\section*{Question}

\textbf{What interstitial supersaturation clusters half of the boron in a short anneal?}

I am modelling a boron marker layer in silicon with a total boron concentration $C_T=10^{19}\,\mathrm{cm^{-3}}$, annealed at $800\,{}^\circ\mathrm{C}$ for $t_a=10$~s after an implant. In my model the implant damage holds the supersaturation $S=C_I/C_I^*$ constant, where $C_I$ is the concentration of free self-interstitials and $C_I^*$ is its thermal equilibrium value. All the boron starts on substitutional sites. I keep one cluster species $\mathrm{B}_n\mathrm{I}_m$, in my case $\mathrm{B_3I}$, and count it as electrically inactive.

The equilibrium cluster concentration is $K C_s^n S^m$, with $C_s$ the concentration of substitutional boron. At the anneal temperature I assume $K=10^{-40}\,\mathrm{cm^6}$, and I assume a mean cluster lifetime against dissolution of $\tau_d=1000$~s. What value of $S$ leaves half of the boron clustered at the end of the anneal? Is the law of mass action enough, or does $\tau_d$ enter?

\section*{Answer}

The lifetime enters. The law of mass action by itself gives $S=133$, which is \textbf{wrong} for your anneal; the threshold is $S=5050$. These numbers, like all those below, belong to the model with your assumed $K$ and $\tau_d$. I will go through the wrong calculation first, because its result is the natural unit in which to express the right one.

The premises are these.

\begin{enumerate}
\item The layer is uniform, and no boron enters or leaves it. The temperature and $S$ are constant from $t=0$ to $t=t_a$, and the reactions stop at $t_a$. The damage replaces every interstitial that a cluster takes up.
\item Each boron atom is either substitutional or in a cluster $\mathrm{B}_n\mathrm{I}_m$, with $n\ge2$ and $m\ge1$. The cluster concentration $C_c$ is zero at $t=0$.
\item Clusters form and dissolve by one effective reaction, $n\,\mathrm{B}+m\,\mathrm{I}\rightleftharpoons\mathrm{B}_n\mathrm{I}_m$. The formation rate per volume is proportional to $C_s^nS^m$, and the dissolution rate per volume is $C_c/\tau_d$.
\end{enumerate}

Boron conservation and the definition of the clustered fraction $f$ read
\begin{equation}
C_T=C_s+nC_c,\qquad f=\frac{nC_c}{C_T},\qquad C_s=(1-f)\,C_T .
\label{eq:balance}
\end{equation}
In equilibrium the law of mass action holds,
\begin{equation}
C_c=K C_s^n S^m \qquad\text{(equilibrium)}.
\label{eq:massaction}
\end{equation}
In this convention $C_c$ counts clusters, each holding $n$ boron atoms. The factor $(C_I^*)^m$ is absorbed in $K$, which has the dimension of a volume to the power $n-1$. The temperature acts through the values of $K$ and $\tau_d$.

\subsection*{The wrong attempt}

\textbf{The argument in this section is wrong, and so is its answer.}

``The supersaturation is constant, so the free interstitials are in a steady state. The clusters are therefore in equilibrium with them, and at the end of the anneal
\begin{equation}
C_c(t_a)=K\,C_s(t_a)^n\,S^m .
\tag{W1}
\end{equation}
Putting this into the boron balance gives
\begin{equation}
C_T=C_s+nKC_s^nS^m .
\tag{W2}
\end{equation}
Half of the boron is clustered when each of the two terms on the right equals $C_T/2$:
\begin{equation}
nK\left(\frac{C_T}{2}\right)^{n}S^m=\frac{C_T}{2}.
\tag{W3}
\end{equation}
The anneal therefore clusters half of the boron at
\begin{equation}
S=\left[\frac{(2/C_T)^{n-1}}{nK}\right]^{1/m}.
\tag{W4}
\end{equation}
For $\mathrm{B_3I}$ this is $S=4/(3KC_T^2)=133$. At that supersaturation the active boron concentration after $10$~s is $5.00 \times 10^{18}\,\mathrm{cm^{-3}}$.''

For later use, give the right side of (W4) a name:
\begin{equation}
S_{\mathrm{half}}\equiv\left[\frac{(2/C_T)^{n-1}}{nK}\right]^{1/m}.
\label{eq:Shalf}
\end{equation}

\subsection*{The symptom}

The anneal time does not appear in (W4). The same argument would give half of the boron clustered after an arbitrarily short anneal, although the layer starts with no clusters and they form at a finite rate.

A count of the clusters turns this into a numerical contradiction. Write the formation rate as $kC_s^nS^m$. In equilibrium it equals the dissolution rate $C_c/\tau_d$, and comparison with \eqref{eq:massaction} fixes $k=K/\tau_d$. Since $C_s\le C_T$, the formation rate cannot exceed $KC_T^nS^m/\tau_d$. Even if no cluster dissolved, the concentration reached at $S=S_{\mathrm{half}}$ would obey
\begin{equation}
C_c(t_a)\le KC_T^nS_{\mathrm{half}}^m\,\frac{t_a}{\tau_d}
=\frac{2^{n-1}C_T}{n}\,\frac{t_a}{\tau_d},
\qquad
f(t_a)\le 2^{n-1}\,\frac{t_a}{\tau_d}.
\label{eq:ceiling}
\end{equation}
With your numbers, at most $1.33 \times 10^{17}$ clusters per cubic centimetre can have formed. The attempt needs $C_T/(2n)=1.67 \times 10^{18}\,\mathrm{cm^{-3}}$. It claims $f=1/2$, while the rates of the same model allow no more than $f=0.040$.

\subsection*{The faulty line}

The faulty line is (W1); the steps from there to (W4) are correct algebra. Formation minus dissolution gives the rate equation
\begin{equation}
\frac{dC_c}{dt}=\frac{KC_s^nS^m-C_c}{\tau_d},
\label{eq:rate}
\end{equation}
so the relation that should stand in place of (W1) is
\begin{equation}
C_c=KC_s^nS^m-\tau_d\,\frac{dC_c}{dt}.
\label{eq:mended}
\end{equation}
The attempt drops the last term. Its reason was that $S$ is constant, but $dS/dt=0$ does not imply $dC_c/dt=0$. A constant $S$ fixes the state toward which the clusters move, and the rate equation fixes how far they get in the time $t_a$. The dropped term is positive while clusters accumulate, so (W1) overstates the number of clusters and (W4) understates the threshold.

\subsection*{The mended derivation}

\paragraph{Scaled rate equation.}
Multiply \eqref{eq:rate} by $n\tau_d/C_T$ and use \eqref{eq:balance}. The formation term becomes $nKC_T^{n-1}S^m(1-f)^n$, and \eqref{eq:Shalf} gives $nKC_T^{n-1}=2^{n-1}/S_{\mathrm{half}}^m$. Hence
\begin{equation}
\tau_d\,\frac{df}{dt}=g(f)\equiv 2^{n-1}\sigma\,(1-f)^n-f,
\qquad
\sigma\equiv\left(\frac{S}{S_{\mathrm{half}}}\right)^{m},
\label{eq:scaled}
\end{equation}
with $f(0)=0$. On $0\le f\le1$ the function $g$ decreases from $g(0)=2^{n-1}\sigma>0$ to $g(1)=-1$. It therefore has one zero $f_{\mathrm{eq}}$, and $f(t)$ rises monotonically toward that zero. At the half-clustered point,
\begin{equation}
g\!\left(\tfrac12\right)=\frac{\sigma-1}{2},
\qquad
g'\!\left(\tfrac12\right)=-(1+n\sigma).
\label{eq:halfpoint}
\end{equation}

\paragraph{What $S_{\mathrm{half}}$ means.}
By \eqref{eq:halfpoint}, $f_{\mathrm{eq}}=1/2$ when $\sigma=1$. Thus \eqref{eq:Shalf} is the supersaturation at which half of the boron is clustered \emph{in equilibrium}. Linearising \eqref{eq:scaled} about that state shows that a small deviation decays as $e^{-t/\tau_r}$, with the cluster reaction time
\begin{equation}
\tau_r=\frac{\tau_d}{n+1}.
\label{eq:taur}
\end{equation}
In the denominator, the $1$ comes from dissolution and the $n$ from the depletion of substitutional boron, which slows formation. Here $\tau_r=250$~s, so the anneal is shorter than the reaction time: $t_a/\tau_r=0.040$.

\paragraph{Threshold for a finite anneal.}
To reach $f=1/2$ in a finite time, $g$ has to be positive on the whole interval $0\le f\le1/2$, which requires $\sigma>1$. Separating variables in \eqref{eq:scaled} gives the condition for the threshold $S_t$:
\begin{equation}
\boxed{\;
\frac{t_a}{\tau_d}=\int_0^{1/2}\frac{df}{2^{n-1}\sigma_t\,(1-f)^n-f},
\qquad
S_t=\sigma_t^{1/m}\,S_{\mathrm{half}} \;}
\label{eq:threshold}
\end{equation}
The integral decreases monotonically with $\sigma_t$. It diverges as $\sigma_t\to1$, where the denominator acquires a simple zero at the upper limit, and it tends to zero as $\sigma_t\to\infty$. Each $t_a>0$ therefore has one solution, and that solution has $S_t>S_{\mathrm{half}}$. The number $\sigma_t$ is fixed by $n$ and $t_a/\tau_d$, so at a given $\tau_d$ the factor by which (W4) fails is independent of $K$ and $C_T$.

\paragraph{Short anneals.}
On $0\le f\le1/2$ we have $0\le f\le2^{n-1}(1-f)^n$, because $f$ rises, the last expression falls, and the two meet at $f=1/2$. It follows that
\begin{equation}
2^{n-1}(\sigma-1)(1-f)^n\le g(f)\le 2^{n-1}\sigma\,(1-f)^n .
\label{eq:gbounds}
\end{equation}
Both bounds lead to the same elementary integral,
\begin{equation}
b_n=\int_0^{1/2}\frac{df}{2^{n-1}(1-f)^n}=\frac{1-2^{1-n}}{n-1},
\qquad b_3=\frac38 .
\label{eq:bn}
\end{equation}
Inserting \eqref{eq:gbounds} into \eqref{eq:threshold} gives $b_n/\sigma_t<t_a/\tau_d<b_n/(\sigma_t-1)$, or
\begin{equation}
b_n\,\frac{\tau_d}{t_a}<\sigma_t<1+b_n\,\frac{\tau_d}{t_a}.
\label{eq:bracket}
\end{equation}
The bracket has width one, so its relative width vanishes as $t_a/\tau_d\to0$. In that limit $\sigma_t\simeq b_n\tau_d/t_a$, and
\begin{equation}
S_t\simeq\left[\frac{2^{n-1}-1}{n(n-1)}\,\frac{\tau_d}{K\,C_T^{n-1}\,t_a}\right]^{1/m}.
\label{eq:short}
\end{equation}
Here $K$ and $\tau_d$ appear through their ratio, the formation coefficient $k=K/\tau_d$. The threshold of a short anneal is thus set by how fast clusters form. It diverges as $t_a^{-1/m}$ when $t_a\to0$, which removes the symptom.

\paragraph{Long anneals.}
For $n\ge2$ the function $g$ is convex, so it lies above its tangent at $f=1/2$. With \eqref{eq:halfpoint}, and with $1+n\sigma>n+1$ for $\sigma>1$, this gives on $0\le f\le1/2$
\begin{equation}
g(f)\ge\frac{\sigma-1}{2}+(n+1)\left(\frac12-f\right).
\label{eq:tangent}
\end{equation}
Inserting this into \eqref{eq:threshold} and integrating yields
\begin{equation}
\frac{t_a}{\tau_r}\le\ln\!\left(1+\frac{n+1}{\sigma_t-1}\right),
\qquad\text{that is,}\qquad
\sigma_t-1\le\frac{n+1}{e^{t_a/\tau_r}-1}.
\label{eq:long}
\end{equation}
The threshold therefore tends to $S_{\mathrm{half}}$ for $t_a\gg\tau_r$. This is the condition that the attempt used without checking it.

How long must the anneal be before the law of mass action gives the right threshold? The plot shows $S_t$ from \eqref{eq:threshold} against $t_a$, together with the short-anneal limit \eqref{eq:short} and the constant $S_{\mathrm{half}}=133$, for $\mathrm{B_3I}$ with your $C_T$, $K$ and $\tau_d$. The threshold first falls as $1/t_a$ and levels off at $S_{\mathrm{half}}$ only after a few times $\tau_r=250$~s, so your $10$~s anneal lies well inside the range where the rate of cluster formation sets it.

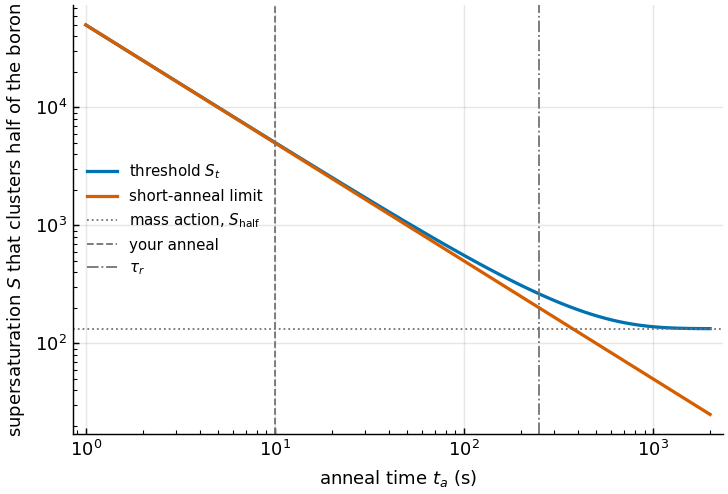

\subsection*{The size of the error}

\paragraph{In the threshold.}
For $\mathrm{B_3I}$, with $n=3$ and $m=1$, equation \eqref{eq:short} becomes
\begin{equation}
S_t\simeq\frac{\tau_d}{2KC_T^2\,t_a}=5000.
\label{eq:shortB3I}
\end{equation}
By \eqref{eq:bracket}, the threshold lies between this value and $5130$. Solving \eqref{eq:threshold} numerically gives
\begin{equation}
\sigma_t=37.9,\qquad S_t=5050.
\label{eq:result}
\end{equation}
The wrong answer, $133$, is too low by a factor of $37.9$. At the end of an anneal at $S_t$, the term dropped from \eqref{eq:mended} equals $(\sigma_t-1)\,C_T/(2n)$ by \eqref{eq:halfpoint}. That is $36.9$ times the cluster concentration which (W1) was meant to supply.

\paragraph{In the active boron.}
Suppose the anneal is run at $S=S_{\mathrm{half}}$, as the attempt recommends. For $n=3$ and $\sigma=1$ the rate function factorises as $g=(1-2f)(2f^2-5f+4)$, so that
\begin{equation}
\frac1{g(f)}=\frac{1}{2(1-2f)}-\frac{2-f}{2\,(2f^2-5f+4)} .
\label{eq:partial}
\end{equation}
Integration from $f=0$ gives the time needed to reach a fraction $f<1/2$:
\begin{equation}
\begin{split}
\frac{t}{\tau_d}={}&-\frac14\ln(1-2f)+\frac18\ln\frac{2f^2-5f+4}{4}\\
&+\frac{3}{4\sqrt7}\left[\arctan\frac{5-4f}{\sqrt7}-\arctan\frac{5}{\sqrt7}\right].
\end{split}
\label{eq:closed}
\end{equation}
At $t=t_a$ the solution is $f=0.0376$, which respects the ceiling \eqref{eq:ceiling}. The attempt overstates the clustered boron by a factor of $13.3$. The active concentration is $9.62 \times 10^{18}\,\mathrm{cm^{-3}}$, where the attempt predicted $5.00 \times 10^{18}\,\mathrm{cm^{-3}}$.

The same slip made at $S=S_t$ amounts to solving $g(f)=0$ with $\sigma=\sigma_t$. It predicts a clustered fraction of $0.824$ for an anneal that reaches $1/2$.

\paragraph{As a function of anneal time.}
In the table, the third column comes from \eqref{eq:closed} and the last two from \eqref{eq:threshold}. The wrong attempt would put $1/2$ in the third column and $1$ in the fourth for every row.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_a$ (s) & $t_a/\tau_r$ & $f(t_a)$ at $S_{\mathrm{half}}$ & $S_t/S_{\mathrm{half}}$ & $S_t$\\
\hline
$1$ & $0.0040$ & $0.00397$ & $375$ & $5.01 \times 10^{4}$\\
$10$ & $0.040$ & $0.0376$ & $37.9$ & $5050$\\
$100$ & $0.40$ & $0.244$ & $4.18$ & $558$\\
$300$ & $1.2$ & $0.407$ & $1.73$ & $231$\\
$1000$ & $4.0$ & $0.495$ & $1.04$ & $138$\\
\hline
\end{tabular}
\end{center}

For $m=1$, equation \eqref{eq:long} guarantees that $S_t$ exceeds $S_{\mathrm{half}}$ by no more than a fraction $\varepsilon$ when
\begin{equation}
t_a\ge\tau_r\ln\!\left(1+\frac{n+1}{\varepsilon}\right).
\label{eq:enough}
\end{equation}
For a tolerance of $1$ percent, an anneal of $1500$~s at constant $S$ is sufficient to use \eqref{eq:Shalf} in this model. For your $10$~s anneal the threshold follows from \eqref{eq:threshold} and is $S_t=5050$.